**Lecturer:** Infer a model polyurethane pad's porosity $p$ and matrix Young's modulus $E_s$ from these readings, made for the exercise and rounded as data are. The uncertainties are independent standard uncertainties.

| Quantity | Reading | Uncertainty |
|---|---:|---:|
| Pad density $\rho$ (g/mL) | 0.80 | 0.01 |
| Matrix density $\rho_s$ (g/mL) | 1.17 | 0.01 |
| Pad Young's modulus $E$ (MPa) | 240 | 6 |

Assume small-strain linear elasticity, an isotropic incompressible matrix, and empty pores arranged so that the pad is isotropic.

**Student:** Density gives me porosity, but why should it give stiffness?

**Lecturer:** By itself it gives a limit. Empty pores have no mass, so $\rho=(1-p)\rho_s$ and

$$p=1-\frac{\rho}{\rho_s}.$$

With matrix shear modulus $G_s=E_s/3$, the Hashin-Shtrikman upper bounds on the pad's bulk modulus $\kappa$ and shear modulus $G$ become, for infinite matrix bulk modulus,

$$\kappa\le\frac{4G_s(1-p)}{3p},\qquad G\le\frac{3G_s(1-p)}{3+2p}.$$

**Student:** Those bound $\kappa$ and $G$. I measured $E$.

**Lecturer:** Isotropy links them:

$$\frac1E=\frac1{9\kappa}+\frac1{3G}.$$

Raising either modulus raises $E$, so inserting both upper bounds gives

$$\frac1E\ge\frac{p}{12G_s(1-p)}+\frac{3+2p}{9G_s(1-p)}=\frac{12+11p}{12(3G_s)(1-p)}.$$

Since $G_s=E_s/3$,

$$E\le\frac{12E_s(1-p)}{12+11p}.$$

**Student:** That's an inequality. You can't solve it for $E_s$.

**Lecturer:** It yields a minimum:

$$E_s\ge E_{\min}=\frac{E(12+11p)}{12(1-p)}.$$

If the pad attains both bounds, $E_s=E_{\min}$. Make that the model's last premise. The readings then give $p=$ 0.316 and $E_s=$ 453 MPa. Without that premise, the second number estimates the least matrix modulus compatible with the readings.

The least matrix modulus climbs ever more steeply with porosity, starting from the pad's own modulus at $p=0$ and reaching 453 MPa at the inferred porosity, marked by the vertical line. The curve is $E_{\min}$ against $p$, with the pad's modulus held at $E=$ 240 MPa. Attaining both bounds puts $E_s$ on the curve; without that premise, it may also lie anywhere above.

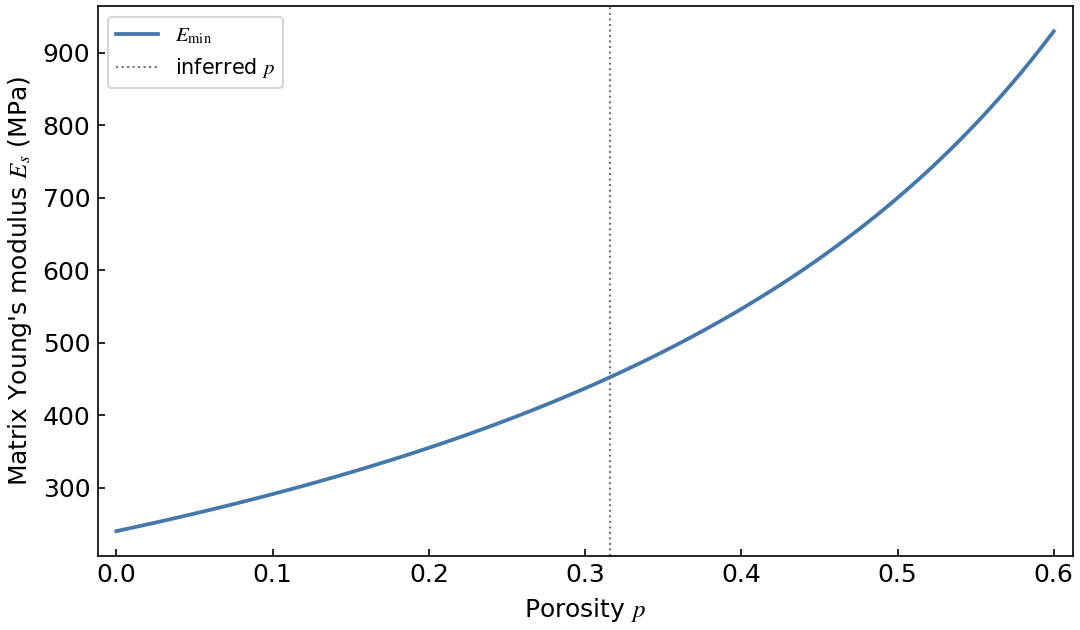

**Student:** Then I'll measure Poisson's ratio and prove the premise.

**Lecturer:** Attaining both bounds does predict

$$\nu=\frac{3\kappa-2G}{2(3\kappa+G)}=\frac{6+p}{12+11p},$$

here 0.408. But halve both $\kappa$ and $G$: the bounds still permit them, $\nu$ is unchanged, and $E$ halves. A matching $\nu$ therefore doesn't prove attainment.

**Student:** At least the porosity errors cancel, since $p$ appears above and below the line.

**Lecturer:** They reinforce each other: increasing $p$ raises the numerator and lowers the denominator. Put $r=\rho/\rho_s=1-p$. Then

$$E_{\min}=\frac{E[12+11(1-r)]}{12r},$$

and to first order

$$\frac{\delta E_{\min}}{E_{\min}}=\frac{\delta E}{E}-A\left(\frac{\delta\rho}{\rho}-\frac{\delta\rho_s}{\rho_s}\right),\qquad A=1+\frac{11(1-p)}{12+11p}.$$

For independent errors, with $u$ denoting standard uncertainty,

$$\frac{u_r}{r}=\sqrt{\left(\frac{u_\rho}{\rho}\right)^2+\left(\frac{u_{\rho_s}}{\rho_s}\right)^2},\qquad u_p=u_r,$$

$$\frac{u_{E_{\min}}}{E_{\min}}=\sqrt{\left(\frac{u_E}{E}\right)^2+A^2\left(\frac{u_r}{r}\right)^2}.$$

**Student:** So density errors get amplified?

**Lecturer:** Yes. For $0<p<1$, $A>1$; here $A=$ 1.49. The densities contribute 2.3% and the modulus reading 2.5%, combined in quadrature. The inferred parameters are

- $p=$ 0.316 ± 0.010
- $E_s=$ 453 ± 15 MPa, if both bounds are attained.

If attainment is not assumed, the second line is the estimate of $E_{\min}$, and its uncertainty does not limit how far $E_s$ may lie above it.